\section*{Gentile statistics: at most $p$ particles per state}

An ideal gas obeys Gentile statistics of order $p$ when each one-particle state can hold $0,1,\dots,p$ particles, with $p$ a positive integer. Four premises define the model.

\begin{enumerate}
\item The limit $p$ refers to one fixed set of one-particle states, labelled $i$, with energies $\varepsilon_i$.
\item The particles do not interact. With $k_i$ particles in state $i$, the energy is $\sum_i k_i\varepsilon_i$.
\item Each list of occupation numbers $(k_1,k_2,\dots)$ with $0\le k_i\le p$ counts as one state of the gas.
\item The gas is in equilibrium with a reservoir at temperature $T>0$ and chemical potential $\mu$.
\end{enumerate}

With $k_B$ the Boltzmann constant, we use the abbreviations
\begin{equation}
\beta=\frac{1}{k_BT},\qquad x=\beta(\varepsilon-\mu),\qquad z=e^{\beta\mu},\qquad q=p+1 .
\end{equation}
Thus $x$ is the distance of a level from the chemical potential in units of $k_BT$, $z$ is the fugacity, and $q$ is the number of allowed occupations of one state.

\subsection*{Problem 1. The partition function of one state}

Show that the grand partition function $\Xi$ is a product of one factor $\xi$ per state. Find $\xi$ and the probability that a state holds $k$ particles.

\paragraph{Solution.}
In the grand canonical ensemble a list of occupations has the weight $\exp(-\sum_i k_ix_i)$. Each $k_i$ runs from $0$ to $p$ regardless of the others, so the sum over all lists factorises:
\begin{equation}\label{eq:Xi}
\Xi=\prod_i\xi(x_i),\qquad \xi(x)=\sum_{k=0}^{p}e^{-kx}.
\end{equation}
Multiplying the sum by $1-e^{-x}$ cancels all terms except $1$ and $-e^{-(p+1)x}$. For $x\ne0$ this gives
\begin{equation}\label{eq:xi}
\xi(x)=\frac{1-e^{-(p+1)x}}{1-e^{-x}},
\end{equation}
and at $x=0$ the sum is $\xi(0)=p+1$. Summing the weight over the occupations of all other states leaves the probability
\begin{equation}\label{eq:w}
w_k=\frac{e^{-kx}}{\xi(x)},\qquad k=0,1,\dots,p .
\end{equation}
Since $\xi$ is a finite sum of positive terms, it is smooth and positive for every real $x$. The chemical potential may therefore lie below, at or above any level.

\subsection*{Problem 2. The mean occupation}

Find the mean occupation $n(x)$. Recover the Fermi--Dirac and Bose--Einstein functions, and find the fraction by which $n$ falls short of the Bose--Einstein function.

\paragraph{Solution.}
Differentiating $\xi$ brings down a factor $-k$ in each term, so $n=\sum_k k\,w_k=-d\ln\xi/dx$. From \eqref{eq:xi} we have $\ln\xi=\ln(1-e^{-qx})-\ln(1-e^{-x})$, and hence
\begin{equation}\label{eq:n}
n(x)=\frac{1}{e^{x}-1}-\frac{p+1}{e^{(p+1)x}-1}.
\end{equation}
This is the Gentile distribution. For $p=1$ we put both terms over the denominator $e^{2x}-1=(e^x-1)(e^x+1)$:
\begin{equation}
n=\frac{(e^x+1)-2}{e^{2x}-1}=\frac{1}{e^x+1},
\end{equation}
which is the Fermi--Dirac function with $\mu$ as the Fermi level. For $p\to\infty$ at fixed $x>0$, the exponential in the second term of \eqref{eq:n} outgrows the numerator. What remains is the Bose--Einstein function $n_B=1/(e^x-1)$.

For finite $p$ and $x>0$, the relative shortfall is the second term of \eqref{eq:n} divided by the first:
\begin{equation}\label{eq:delta}
\delta(x)=\frac{n_B-n}{n_B}=\frac{q\,(e^x-1)}{e^{qx}-1}=\frac{p+1}{1+e^x+\dots+e^{px}}.
\end{equation}
The last denominator grows with $x$, so $\delta$ falls steadily from $1$ at $x\to0$ towards $0$. At large $x$ it decays as $(p+1)e^{-px}$.

The plot below shows the mean occupation \eqref{eq:n} for $x>0$ and four values of $p$, together with $n_B$, on logarithmic axes. Far above the chemical potential all curves merge with the Bose--Einstein function, and the larger $p$ is, the further they follow it towards small $x$. As $x\to0$, $n_B$ diverges, while each Gentile curve levels off at $p/2$.

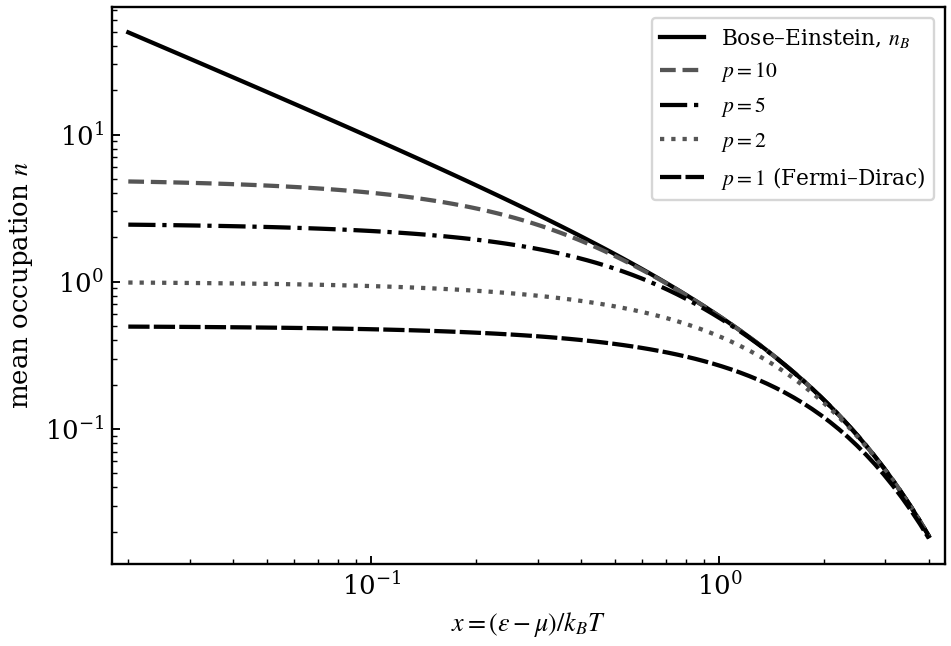

\subsection*{Problem 3. Symmetry and fluctuations}

Show that $n(x)+n(-x)=p$ and find $n(0)$. Find the variance $\sigma^2$ of the occupation. Compare its value at $x=0$ with that of a level made of $p$ fermion states of equal energy.

\paragraph{Solution.}
Replacing $k$ by $p-k$ in the sum \eqref{eq:Xi} counts empty places instead of particles and gives $\xi(-x)=e^{px}\xi(x)$. We take the logarithm and differentiate. The left side yields $n(-x)$ and the right side $p-n(x)$, so
\begin{equation}\label{eq:sym}
n(x)+n(-x)=p,\qquad n(0)=\frac p2 .
\end{equation}
The mean number of particles in a state above $\mu$ thus equals the mean number of holes in a state equally far below $\mu$. At $x=0$ the poles of the two terms in \eqref{eq:n} cancel, and all $p+1$ occupations are equally probable.

The identity $1/(e^x-1)=\tfrac12\coth(x/2)-\tfrac12$, applied to both terms of \eqref{eq:n}, displays this symmetry:
\begin{equation}\label{eq:coth}
n(x)=\frac p2-\left[\frac q2\coth\frac{qx}{2}-\frac12\coth\frac x2\right].
\end{equation}
A second derivative of $\ln\xi$ gives $\langle k^2\rangle-\langle k\rangle^2$, where the brackets denote averages with \eqref{eq:w}. The variance is therefore
\begin{equation}\label{eq:var}
\sigma^2(x)=-\frac{dn}{dx}=\frac{1}{4\sinh^2(x/2)}-\frac{q^2}{4\sinh^2(qx/2)}.
\end{equation}
It is positive, because at least two occupations have nonzero probability. Hence $n$ falls strictly, from $p$ at $x\to-\infty$ to $0$ at $x\to+\infty$.

Inserting $\coth t=1/t+t/3+O(t^3)$ into \eqref{eq:coth} and using $q^2-1=p(p+2)$ gives
\begin{equation}\label{eq:small}
n(x)=\frac p2-\frac{p(p+2)}{12}\,x+O(x^3),\qquad \sigma^2(0)=\frac{p(p+2)}{12}.
\end{equation}

A level made of $p$ fermion states also holds at most $p$ particles. Its partition function, however, is $(1+e^{-x})^p$, which counts the occupation $k$ a total of $\binom pk$ times. At $x=0$ each of its $p$ independent states contributes a variance $1/4$, for a sum of $p/4$. The Gentile variance is $(p+2)/3$ times this value, so the two systems differ for every $p\ge2$.

\subsection*{Problem 4. Pressure and density of the gas}

Free particles of mass $m$, without internal degeneracy, have the energy $\varepsilon=\hbar^2K^2/2m$ at wave vector $\mathbf K$. They fill a periodic box of volume $V$ in $d$ dimensions, and the limit $p$ applies to each plane wave. Find the pressure $P$ and the number density $\rho$ for $0<z<1$ in the limit of a large box.

\paragraph{Solution.}
We define
\begin{equation}
\nu=\frac d2,\qquad \lambda=\sqrt{\frac{2\pi\hbar^2}{mk_BT}},\qquad u=\beta\varepsilon ,
\end{equation}
where $\lambda$ is the thermal wavelength. Each plane wave takes up a volume $(2\pi)^d/V$ in wave-vector space, and a ball of radius $K$ has the volume $\pi^\nu K^d/\Gamma(\nu+1)$. The number of states below $\varepsilon$ is then $Vu^\nu/[\lambda^d\,\Gamma(\nu+1)]$. Its derivative with respect to $u$ turns sums over states into integrals. With $PV=k_BT\ln\Xi$ and $x=u-\ln z$,
\begin{equation}\label{eq:Pint}
\beta P\lambda^d=\frac{1}{\Gamma(\nu)}\int_0^\infty u^{\nu-1}\ln\xi(u-\ln z)\,du ,
\end{equation}
\begin{equation}\label{eq:rhoint}
\rho\lambda^d=\frac{1}{\Gamma(\nu)}\int_0^\infty u^{\nu-1}\,n(u-\ln z)\,du .
\end{equation}
For $z<1$ we have $e^{-x}=ze^{-u}<1$, and both logarithms in $\ln\xi$ can be expanded:
\begin{equation}
\ln\xi=\sum_{l=1}^\infty\frac{z^le^{-lu}-z^{ql}e^{-qlu}}{l}.
\end{equation}
We integrate term by term with $\int_0^\infty u^{\nu-1}e^{-au}\,du=\Gamma(\nu)\,a^{-\nu}$, which is allowed because the resulting series converge absolutely. In terms of the Bose functions $g_s(z)=\sum_{l\ge1}z^l/l^s$, the pressure is
\begin{equation}\label{eq:P}
\beta P\lambda^d=g_{\nu+1}(z)-(p+1)^{-\nu}\,g_{\nu+1}(z^{p+1}).
\end{equation}
The operator $z\,d/dz$ turns \eqref{eq:Pint} into \eqref{eq:rhoint}. It changes $g_{\nu+1}(z)$ into $g_\nu(z)$ and $g_{\nu+1}(z^q)$ into $q\,g_\nu(z^q)$, so
\begin{equation}\label{eq:rho}
\rho=\frac{g_\nu(z)-(p+1)^{1-\nu}\,g_\nu(z^{p+1})}{\lambda^d}.
\end{equation}
As $p\to\infty$ at fixed $z<1$, the second terms of \eqref{eq:P} and \eqref{eq:rho} vanish and leave the ideal Bose gas.

\subsection*{Problem 5. High densities}

Show that for finite $p$ every density corresponds to one fugacity and that the gas has no condensate. Find the density of a two-dimensional layer in closed form for all $z>0$.

\paragraph{Solution.}
The series for $g_s$ diverge for $z>1$, so we return to the integral \eqref{eq:rhoint}. It is finite for every $z>0$, because $n\le p$ everywhere and $n<n_B$ for $x>0$. It is continuous in $z$, tends to zero as $z\to0$, and rises strictly with $z$ because $n$ falls strictly with $x$.

For $z>1$, all states with $u<\ln z$ have $x<0$ and therefore $n>p/2$. Keeping these states and dropping the rest gives the bound
\begin{equation}
\rho\lambda^d>\frac p2\,\frac{(\ln z)^\nu}{\Gamma(\nu+1)},
\end{equation}
which grows without limit. Each density is thus reached at one value of $z$. The lowest state contributes at most $p/V$ to the density, and this vanishes for a large box. No finite fraction of the particles can collect in it.

For $d=2$ we have $\nu=1$, and the integrand of \eqref{eq:rhoint} is the derivative $-d\ln\xi/du$. Since $\xi\to1$ as $u\to\infty$,
\begin{equation}
\rho\lambda^2=\ln\xi(-\ln z)=\ln\left(1+z+\dots+z^p\right).
\end{equation}
For $p=1$ this is the Fermi sheet density $\rho\lambda^2=\ln(1+z)$ of one spin direction in one subband. For general $p$, the chemical potential reaches the bottom of the band at $\rho\lambda^2=\ln(p+1)$.

\subsection*{Problem 6. The virial coefficients}

With $y=\rho\lambda^d$, define the dimensionless virial coefficients $a_l$ by
\begin{equation}
\frac{P}{\rho k_BT}=1+a_2\,y+a_3\,y^2+\dots
\end{equation}
Find $a_2$ and $a_3$, and identify the first coefficient that differs from its Bose value.

\paragraph{Solution.}
We write $\Pi=\beta P\lambda^d$. Equations \eqref{eq:P} and \eqref{eq:rho} are the power series $\Pi=\sum_l b_lz^l$ and $y=\sum_l l\,b_lz^l$. The second term of \eqref{eq:P} contributes when $l=qj$ with $j$ a positive integer, and its contribution is $-q^{-\nu}j^{-\nu-1}=-q\,l^{-\nu-1}$. Therefore
\begin{equation}\label{eq:b}
b_l=\begin{cases}-p\;l^{-\nu-1}&\text{if $l$ is a multiple of $p+1$,}\\[2pt] l^{-\nu-1}&\text{otherwise.}\end{cases}
\end{equation}
In particular $b_1=1$. Inverting $y=z+2b_2z^2+3b_3z^3+\dots$ order by order gives
\begin{equation}
z=y-2b_2y^2+(8b_2^2-3b_3)\,y^3+O(y^4).
\end{equation}
We insert this into $\Pi$ and divide by $y$, which yields
\begin{equation}\label{eq:a23}
a_2=-b_2,\qquad a_3=4b_2^2-2b_3 .
\end{equation}
The index $l=2$ is a multiple of $p+1$ for $p=1$ and for no larger $p$. Hence
\begin{equation}
a_2=\begin{cases}+2^{-\nu-1}&p=1,\\ -2^{-\nu-1}&p\ge2.\end{cases}
\end{equation}
The second virial coefficient has the Bose value for all $p\ge2$. Equations \eqref{eq:b} and \eqref{eq:a23} give the following numbers.

\begin{center}
\begin{tabular}{ccccc}
\hline
 & $a_2$, $d=2$ & $a_3$, $d=2$ & $a_2$, $d=3$ & $a_3$, $d=3$\\
\hline
$p=1$ & $0.250$ & $0.0278$ & $0.177$ & $-0.00330$\\
$p=2$ & $-0.250$ & $0.694$ & $-0.177$ & $0.382$\\
$p\ge3$ & $-0.250$ & $0.0278$ & $-0.177$ & $-0.00330$\\
\hline
\end{tabular}
\end{center}

For the general case, let the label $B$ mark the Bose gas. The lowest terms that contain $p$ are
\begin{equation}
y=y_B(z)-q^{1-\nu}z^q+\dots,\qquad \Pi=\Pi_B(z)-q^{-\nu}z^q+\dots
\end{equation}
Both $y_B$ and $\Pi_B$ begin as $z+O(z^2)$. To reach the same $y$, the Gentile gas needs a fugacity that exceeds the Bose one by $q^{1-\nu}y^q+O(y^{q+1})$. To leading order, this shift raises $\Pi$ by $q^{1-\nu}y^q$, while the explicit term lowers it by $q^{-\nu}y^q$. The net change is $p\,q^{-\nu}y^q$. Since $a_l$ is the coefficient of $y^l$ in $\Pi$,
\begin{equation}
a_l=a_l^B\quad(l\le p),\qquad a_{p+1}=a_{p+1}^B+\frac{p}{(p+1)^\nu}.
\end{equation}
The occupation limit first appears in $a_{p+1}$, where it raises the pressure above that of the Bose gas.

\subsection*{Problem 7. A spin as a Gentile state}

A solid contains $N$ independent, fixed spins of size $S$ per unit volume, in a magnetic field with component $B$ along the quantisation axis. A spin with projection $m_S=-S,\dots,S$ has the magnetic moment $-g\mu_Bm_S$ along this axis and the energy $g\mu_BBm_S$, where $g>0$ and $\mu_B$ is the Bohr magneton. Find the magnetisation $M$, the zero-field susceptibility $\chi$ and the heat capacity per spin.

\paragraph{Solution.}
We set $k=m_S+S$ and $\Delta=g\mu_BB$. The energy becomes $-S\Delta+k\Delta$ with $k=0,1,\dots,2S$, and each $k$ labels one spin state. Apart from a constant, this is the energy of $k$ quanta of size $\Delta$ in a state that holds at most $2S$ of them. The constant cancels from the canonical probabilities, which take the form \eqref{eq:w} with
\begin{equation}\label{eq:map}
p=2S,\qquad \varepsilon=\Delta,\qquad \mu=0,\qquad x=\frac{g\mu_BB}{k_BT}.
\end{equation}
Each spin is thus one Gentile state. All spins have the same $x$, so the sum over states is a multiplication by their number, and the density of quanta is $Nn(x)$.

The mean projection is $n-S$, which gives
\begin{equation}\label{eq:M}
M=Ng\mu_B\,(S-n),\qquad M_{\rm sat}=Ng\mu_BS ,
\end{equation}
where the saturation value $M_{\rm sat}$ is reached as $n\to0$. Inserting \eqref{eq:coth} with $q=2S+1$, we find
\begin{equation}
\frac{M}{M_{\rm sat}}=\frac{2S+1}{2S}\coth\frac{(2S+1)x}{2}-\frac{1}{2S}\coth\frac x2 .
\end{equation}
The right side is the Brillouin function of order $S$ with argument $Sx$. The two relations \eqref{eq:sym} now state that $M(-B)=-M(B)$ and that $M$ vanishes at zero field.

In SI units we define $\chi=\mu_0\,\partial M/\partial B$ at $B=0$, with $\mu_0$ the vacuum permeability. By \eqref{eq:var}, $\partial M/\partial B=N(g\mu_B)^2\beta\sigma^2$. Equation \eqref{eq:small} with $p=2S$ gives $\sigma^2(0)=S(S+1)/3$, and Curie's law follows:
\begin{equation}\label{eq:chi}
\chi=\frac{\mu_0N(g\mu_B)^2\,S(S+1)}{3k_BT}.
\end{equation}
The mean energy of one spin is $\Delta(n-S)$. At fixed field $dx/dT=-x/T$, so the heat capacity per spin is
\begin{equation}\label{eq:C}
C=k_B\,x^2\sigma^2(x).
\end{equation}

\subsection*{Problem 8. Mn$^{2+}$ ions in dilute ZnS:Mn}

Model the Mn$^{2+}$ ions in dilute ZnS:Mn as independent spins $S=5/2$. The host holds the ions in place and acts as a heat bath at $T=2$~K. The energy of Problem 7 is the whole spin energy: exchange between ions, crystal-field splitting and hyperfine coupling are set to zero, and the field at each ion is the applied field. Take an assumed $g=2$ and an assumed ion density $N=10^{19}\ \mathrm{cm^{-3}}$, so that all results belong to this model.

\begin{enumerate}
\item[(a)] Give the occupation law, $M_{\rm sat}$ and $\chi$.
\item[(b)] Tabulate the occupation, magnetisation and heat capacity from $0.1$~T to $3$~T, and compare $n$ with $n_B$.
\item[(c)] Find the field at which $M/M_{\rm sat}=0.9$.
\item[(d)] Find the field above which $n$ falls short of $n_B$ by a fraction smaller than $0.01$.
\end{enumerate}

\paragraph{Solution.}
(a) By \eqref{eq:map}, each ion is a Gentile state with $p=5$, and its mean number of quanta is
\begin{equation}\label{eq:nMn}
n(x)=\frac{1}{e^x-1}-\frac{6}{e^{6x}-1}.
\end{equation}
At zero field the six spin states are equally probable, with $n=5/2$ and $\sigma^2=2.92$. Equations \eqref{eq:M} and \eqref{eq:chi} give
\begin{equation}
M_{\rm sat}=464\ \mathrm{A/m},\qquad \chi=4.57 \times 10^{-4}.
\end{equation}
Five independent spins $1/2$ per site, with the same $g$, would have the partition function $(1+e^{-x})^5$ of Problem 3. The susceptibility of the single spin $5/2$ is larger than theirs by the factor $(p+2)/3=7/3$, although the saturation magnetisation is the same.

(b) We write $x=B/B_T$, with the thermal field scale $B_T=k_BT/(g\mu_B)=1.49$~T. Equations \eqref{eq:nMn}, \eqref{eq:M} and \eqref{eq:C} then give the table.

\begin{center}
\begin{tabular}{cccccc}
\hline
$B$ (T) & $x$ & $n$ & $n_B$ & $M/M_{\rm sat}$ & $C/k_B$\\
\hline
$0.1$ & $0.0672$ & $2.30$ & $14.4$ & $0.0781$ & $0.0131$\\
$0.5$ & $0.336$ & $1.58$ & $2.51$ & $0.367$ & $0.270$\\
$1$ & $0.672$ & $0.936$ & $1.04$ & $0.626$ & $0.664$\\
$3$ & $2.02$ & $0.154$ & $0.154$ & $0.938$ & $0.720$\\
\hline
\end{tabular}
\end{center}

In the first row $n_B$ exceeds the five quanta that an ion can hold, while the second term of \eqref{eq:nMn} keeps $n$ below $5/2$. Reversing the field of $1$~T changes the occupation from $0.936$ to $5-n=4.06$ by \eqref{eq:sym}, and so reverses the magnetisation.

(c) By \eqref{eq:M}, the required occupation is $n=S(1-M/M_{\rm sat})=0.250$. Since $n$ falls strictly with $x$, equation \eqref{eq:nMn} has one root for this value. It lies at $x=1.61$, which corresponds to $B=2.39$~T. The field enters through the ratio $B/T$, so the required field scales in proportion to the temperature.

(d) For $p=5$, equation \eqref{eq:delta} reads
\begin{equation}
\delta=\frac{6}{1+e^x+e^{2x}+e^{3x}+e^{4x}+e^{5x}} .
\end{equation}
It equals $0.01$ at $x=1.21$, that is at $B=1.80$~T, where $n=0.422$ and $M/M_{\rm sat}=0.831$. Because $\delta$ falls steadily with $x$, the spin quanta of the model Mn$^{2+}$ ion follow the Bose--Einstein function within this tolerance at all higher fields. As the field is lowered to zero, $n_B$ diverges, while the Gentile occupation rises to $p/2=5/2$ and the magnetisation vanishes.